A crystal island on a substrate is modelled as stacked cubes, one per atom, forming a box with a square base. Let $s$ be the strength of a film–substrate bond divided by that of a film–film bond, $J$. Each point on the black curve is a box made from the same atoms. The black dots mark the boxes of lowest energy for three values of $s$, with thermal motion ignored and $L$ and $H$ allowed to vary continuously.

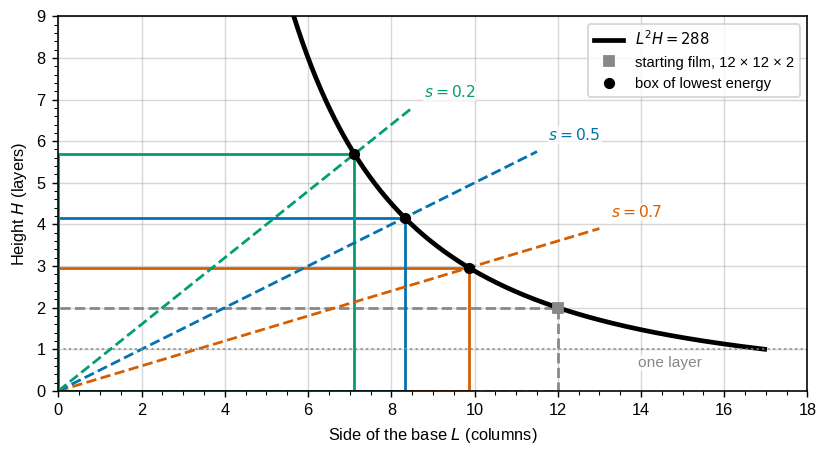

**Exercise**

1. Use the dashed lines to find how $s$ fixes the shape of the best box.
2. For which $s$ would the starting film already have the best shape?
3. Up to which $s$ can your rule hold, if a box needs at least one layer? At that limit, does the starting film thicken or spread?

**Solution**

**1.** A straight line through the origin keeps $H/L$ fixed. The blue line passes through $(10, 5)$ and the orange one through $(10, 3)$, so their slopes are 0.5 and 0.3. Set beside their labels, these give

$$\frac{H}{L} = 1 - s,$$

which the green line confirms at $L = 5$.

The rule is a balance. Covering one more substrate site costs $(1-s)J$, and each exposed side face costs $J/2$. Widening the base by $dL$ at fixed volume covers $2L\,dL$ more sites and removes $4H\,dL$ side faces. At the minimum, $2(1-s)JL = 2JH$.

**2.** Draw a new line from the origin through the grey square. Its slope is $2/12 = 1/6$, so $s = 5/6 \approx 0.83$. All three drawn lines are steeper and meet the curve to the left of the square: for those bonds, the film lowers its energy by thickening.

**3.** Follow the curve down to the dotted line. It ends near $L = 17$, where the slope is $1/17 \approx 0.06$, so $s \approx 0.94$. This end lies to the right of the grey square, so the film spreads, although its atoms still bind more strongly to each other than to the substrate. A bond ratio below 1 therefore doesn't by itself make a finite film thicken; its starting shape matters too.